## Question

I am working on grown-in defects in co-doped silicon. One impurity binds vacancies and the other binds self-interstitials, both in immobile complexes. Near the growth interface there are $p_V$ trapped vacancies per free vacancy and $p_I$ trapped interstitials per free interstitial. How do these traps shift the critical ratio $(v/G)_{cr}$ between vacancy-type and interstitial-type growth, and when do the two kinds of trapping cancel? I would like a derivation that also shows why the critical state has zero net defect flux.

## Answer

The critical ratio is

$$\left(\frac vG\right)_{cr}=\frac{E}{kT_m^2}\,\frac{D_IC_{Ie}-D_VC_{Ve}}{C_{Ve}(1+p_V)-C_{Ie}(1+p_I)},$$

with numerator and denominator both positive. Traps enter the denominator alone, because a trapped defect moves with the crystal but does not diffuse. The two kinds of trapping cancel when $p_VC_{Ve}=p_IC_{Ie}$.

### Premises and conventions

The coordinate $z$ runs from the growth interface at $z=0$ into the crystal. In the frame of the interface the crystal moves towards positive $z$ at speed $v>0$. The premises are:

1. The state is steady and one-dimensional, and the crystal contains no sinks for point defects other than mutual recombination.
2. The inverse temperature is linear in $z$:
$$\frac1T=\frac1{T_m}+\frac{G}{T_m^2}\,z .$$
Differentiation gives $dT/dz=-G$ at $z=0$, so $G>0$ is the magnitude of the temperature gradient at the interface.
3. $C_V$ and $C_I$ are the concentrations of free vacancies and free interstitials. At the interface they equal the equilibrium values $C_{Ve}$ and $C_{Ie}$ at the melting temperature $T_m$.
4. Free defects diffuse down their own concentration gradients with constant diffusivities $D_V$ and $D_I$. Complexes do not diffuse.
5. The trapped concentrations are $p_VC_V$ and $p_IC_I$, with constant $p_V,p_I\ge0$. A complex that holds several defects counts once for each defect.
6. Recombination is fast enough to keep the product $C_VC_I$ at its local equilibrium value. The equilibrium concentrations follow Arrhenius laws with formation energies $E_V$ and $E_I$, whose mean is $E=(E_V+E_I)/2$.
7. The profiles stay bounded and level off at large $z$, where their gradients vanish.

Two abbreviations keep the algebra short:

$$\alpha=1+p_V,\qquad \beta=1+p_I .$$

The total concentrations, free plus trapped, are then $\alpha C_V$ and $\beta C_I$.

### Step 1: the conserved flux

Let $r$ be the net number of vacancy–interstitial pairs that recombine per volume and time, whether the partners are free or trapped. Trapping and release leave the totals unchanged, and each recombination removes one vacancy and one interstitial. The steady balances are therefore

$$\frac{d}{dz}\left(v\alpha C_V-D_V\frac{dC_V}{dz}\right)=-r,\qquad
\frac{d}{dz}\left(v\beta C_I-D_I\frac{dC_I}{dz}\right)=-r .$$

Subtraction eliminates $r$. The quantity

$$J=v(\alpha C_V-\beta C_I)-D_V\frac{dC_V}{dz}+D_I\frac{dC_I}{dz}\tag{1}$$

is independent of $z$. It is the flux of vacancies minus the flux of interstitials.

### Step 2: the recombination condition

By premises 2 and 6, the product of the free concentrations is

$$C_VC_I=C_{Ve}C_{Ie}\exp\left[-\frac{E_V+E_I}{k}\left(\frac1T-\frac1{T_m}\right)\right]
=C_{Ve}C_{Ie}\,e^{-2z/\ell},$$

where

$$\frac1\ell=\frac{EG}{kT_m^2}.\tag{2}$$

A single function $u(z)$ then describes both profiles:

$$C_V=S e^{u},\qquad C_I=S e^{-u},\qquad S=\sqrt{C_{Ve}C_{Ie}}\;e^{-z/\ell}.$$

The interface condition fixes $e^{2u(0)}=C_{Ve}/C_{Ie}$. The derivatives are

$$\frac{dC_V}{dz}=C_V\left(u'-\frac1\ell\right),\qquad
\frac{dC_I}{dz}=-C_I\left(u'+\frac1\ell\right).$$

Inserting them into (1) and collecting terms gives

$$J=A\,C_V-B\,C_I-u'\,(D_VC_V+D_IC_I),\tag{3}$$

$$A=v\alpha+\frac{D_V}{\ell},\qquad B=v\beta+\frac{D_I}{\ell}.$$

Solved for $u'$, this reads

$$u'=g(u)-\frac{J}{D_VC_V+D_IC_I},\qquad
g(u)=\frac{Ae^{2u}-B}{D_Ve^{2u}+D_I}.\tag{4}$$

### Step 3: what the flux says about the grown crystal

At large $z$ the product $C_VC_I$ tends to zero, so at least one of the limiting values $C_V^\infty$ and $C_I^\infty$ is zero. The gradients vanish there too, and (1) becomes

$$J=v(\alpha C_V^\infty-\beta C_I^\infty).$$

There are three cases:

- If $J>0$, vacancies survive and interstitials do not.
- If $J<0$, interstitials survive and vacancies do not.
- If $J=0$, neither survives.

The critical condition is therefore $J=0$. What remains is to find the sign of $J$ from the growth conditions.

### Step 4: the interface decides the sign of the flux

The function $g$ increases with $u$, since

$$\frac{dg}{du}=\frac{2e^{2u}(AD_I+BD_V)}{(D_Ve^{2u}+D_I)^2}>0 .$$

It has one zero, $u_*$, where $e^{2u_*}=B/A$. Define

$$F=A\,C_{Ve}-B\,C_{Ie}.$$

Because $e^{2u(0)}=C_{Ve}/C_{Ie}$, the sign of $F$ is the sign of $u(0)-u_*$. The claim is that $J$ has the same sign as $F$.

**Case $F>0$.** Suppose that $J\le0$. Then (4) gives $u'\ge g(u)$. At the start $g(u(0))>0$, so $u$ rises. Since $g$ increases with $u$, the slope stays at least $g(u(0))$, and $u$ grows without bound. In this limit $g\to A/D_V$, and the logarithmic slope of the vacancy profile obeys

$$\frac{d\ln C_V}{dz}=u'-\frac1\ell\;\ge\; g(u)-\frac1\ell\;\longrightarrow\;\frac{A}{D_V}-\frac1\ell=\frac{v\alpha}{D_V}>0 .$$

The vacancy concentration would grow without bound, which contradicts premise 7. Hence $J>0$.

**Case $F<0$.** Suppose that $J\ge0$. Then $u'\le g(u)\le g(u(0))<0$, so $u$ falls without bound and $g\to-B/D_I$. Now

$$\frac{d\ln C_I}{dz}=-u'-\frac1\ell\;\ge\;-g(u)-\frac1\ell\;\longrightarrow\;\frac{B}{D_I}-\frac1\ell=\frac{v\beta}{D_I}>0,$$

and the interstitial concentration would grow without bound. Hence $J<0$.

**Case $F=0$.** Here $u(0)=u_*$ and $g(u(0))=0$. If $J$ were negative, (4) would give $u'(0)>0$. The profile would enter the region $u>u_*$, and the argument of the first case would apply from there. If $J$ were positive, the profile would enter $u<u_*$, and the argument of the second case would apply. Both contradict premise 7, so $J=0$. Equation (4) then keeps $u$ at $u_*$, and the critical profiles are

$$C_V=C_{Ve}e^{-z/\ell},\qquad C_I=C_{Ie}e^{-z/\ell}.\tag{5}$$

Both free species decay with the same length $\ell$, even if $E_V$ and $E_I$ differ. This is why the mean energy $E$ appears in the result.

### Step 5: the critical ratio

The condition $F=0$ reads

$$\left(v\alpha+\frac{D_V}{\ell}\right)C_{Ve}=\left(v\beta+\frac{D_I}{\ell}\right)C_{Ie}.$$

Moving the terms with $v$ to one side gives

$$v\,(\alpha C_{Ve}-\beta C_{Ie})=\frac1\ell\,(D_IC_{Ie}-D_VC_{Ve}).$$

Inserting $1/\ell$ from (2) and dividing by $G$ and by the bracket on the left gives

$$\boxed{\left(\frac vG\right)_{cr}=\frac{E}{kT_m^2}\,\frac{D_IC_{Ie}-D_VC_{Ve}}{C_{Ve}(1+p_V)-C_{Ie}(1+p_I)}}\tag{6}$$

To see which side is which, write $\Phi=D_IC_{Ie}-D_VC_{Ve}$ and $\Delta=\alpha C_{Ve}-\beta C_{Ie}$. Then

$$F=G\left[\Delta\,\frac vG-\frac{E}{kT_m^2}\,\Phi\right].$$

For $\Delta>0$ and $\Phi>0$, growth above the critical ratio gives $F>0$ and leaves vacancies. Growth below it leaves interstitials.

The sign conditions matter:

- If $\Delta>0$ but $\Phi\le0$, then $F>0$ at every positive $v/G$, and all growth is of vacancy type.
- If $\Delta\le0$ while $\Phi>0$, then $F<0$ at every positive $v/G$, and all growth is of interstitial type.

For $\Phi>0$, a positive threshold thus requires

$$p_I<(1+p_V)\frac{C_{Ve}}{C_{Ie}}-1.\tag{7}$$

### Step 6: the shift and its cancellation

Let $C_{Ve}>C_{Ie}$ and $\Phi>0$, so that the trap-free crystal has a positive critical ratio $(v/G)_0$. Let (7) hold as well. The same $\Phi$ appears with and without traps, and division gives

$$\frac{(v/G)_{cr}}{(v/G)_0}=\left[1+\frac{p_VC_{Ve}-p_IC_{Ie}}{C_{Ve}-C_{Ie}}\right]^{-1}.\tag{8}$$

The shift depends on the difference between the trapped concentrations at the interface:

- Vacancy trapping lowers the threshold, because it adds vacancies to the convected flux.
- Interstitial trapping raises it, within the limit (7).
- The shifts cancel when $p_VC_{Ve}=p_IC_{Ie}$, that is, when equal numbers of vacancies and interstitials are trapped per volume at the interface.

Equal nonzero trapping *fractions* do not cancel. For $p_V=p_I=p$, equation (8) gives the factor $1/(1+p)$, because the difference $C_{Ve}-C_{Ie}$ is scaled up together with its two parts.

### Numerical illustration: a co-doped model crystal

Take a model of co-doped silicon in which all material parameters are assumed:

| Assumed parameter | Value |
|---|---|
| $E$ | 4 eV |
| $T_m$ | 1700 K |
| $C_{Ve}$ | 7.5 × 10¹⁴ cm⁻³ |
| $C_{Ie}$ | 6 × 10¹⁴ cm⁻³ |
| $D_V$ | 4 × 10⁻⁵ cm²/s |
| $D_I$ | 5 × 10⁻⁴ cm²/s |
| $p_V$ | 0.1 |
| $p_I$ | 0.08 |

The factor in front of (6) is $E/(kT_m^2)=$ 0.0161 K⁻¹. The difference of the diffusion terms is $\Phi=$ 2.70 × 10¹¹ cm⁻¹ s⁻¹, and the denominator with both traps is $\Delta=$ 1.77 × 10¹⁴ cm⁻³. Condition (7) requires $p_I$ to be below 0.375, so the model has a positive threshold.

Equation (6) gives, for the four combinations of traps:

| Active traps | $(v/G)_{cr}$ in cm²/(s K) | Ratio to trap-free value |
|---|---|---|
| none | 2.89 × 10⁻⁵ | 1 |
| vacancy traps | 1.93 × 10⁻⁵ | 0.667 |
| interstitial traps | 4.25 × 10⁻⁵ | 1.47 |
| both | 2.45 × 10⁻⁵ | 0.847 |

At the interface the vacancy traps hold 7.50 × 10¹³ cm⁻³ and the interstitial traps hold 4.80 × 10¹³ cm⁻³. The second number offsets 64 % of the first. The cancellation is partial, and the threshold of the co-doped crystal lies between the value for vacancy traps alone and the trap-free value.

How much interstitial trapping does it take to cancel a given vacancy trapping? The figure shows the critical ratio, divided by its trap-free value, against $p_I$ for several values of $p_V$, with $C_{Ve}$ and $C_{Ie}$ held at the values in the table. Each curve rises with $p_I$ and meets the trap-free line where $p_VC_{Ve}=p_IC_{Ie}$, which for $p_V=$ 0.1 happens at $p_I=$ 0.125.

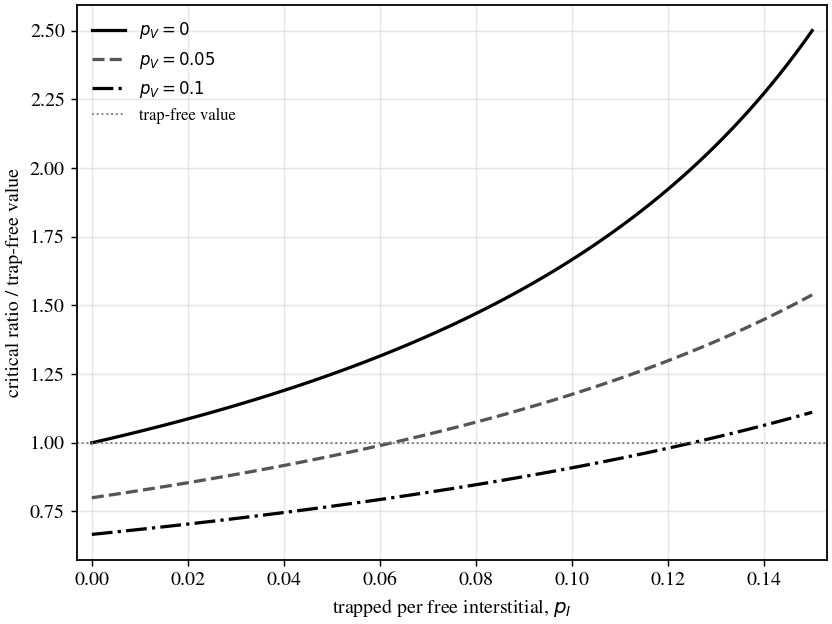

Now let the crystal grow at $v=$ 6.5 × 10⁻⁴ cm/s with $G=$ 25 K/cm. The growth ratio is $v/G=$ 2.60 × 10⁻⁵ cm²/(s K). This is below the trap-free threshold but above the co-doped one. **Under the same growth conditions, the trap-free model crystal keeps interstitials and the co-doped one keeps vacancies.** To reach its critical state at this gradient, the co-doped crystal must be pulled at 6.13 × 10⁻⁴ cm/s, compared with 7.23 × 10⁻⁴ cm/s without traps.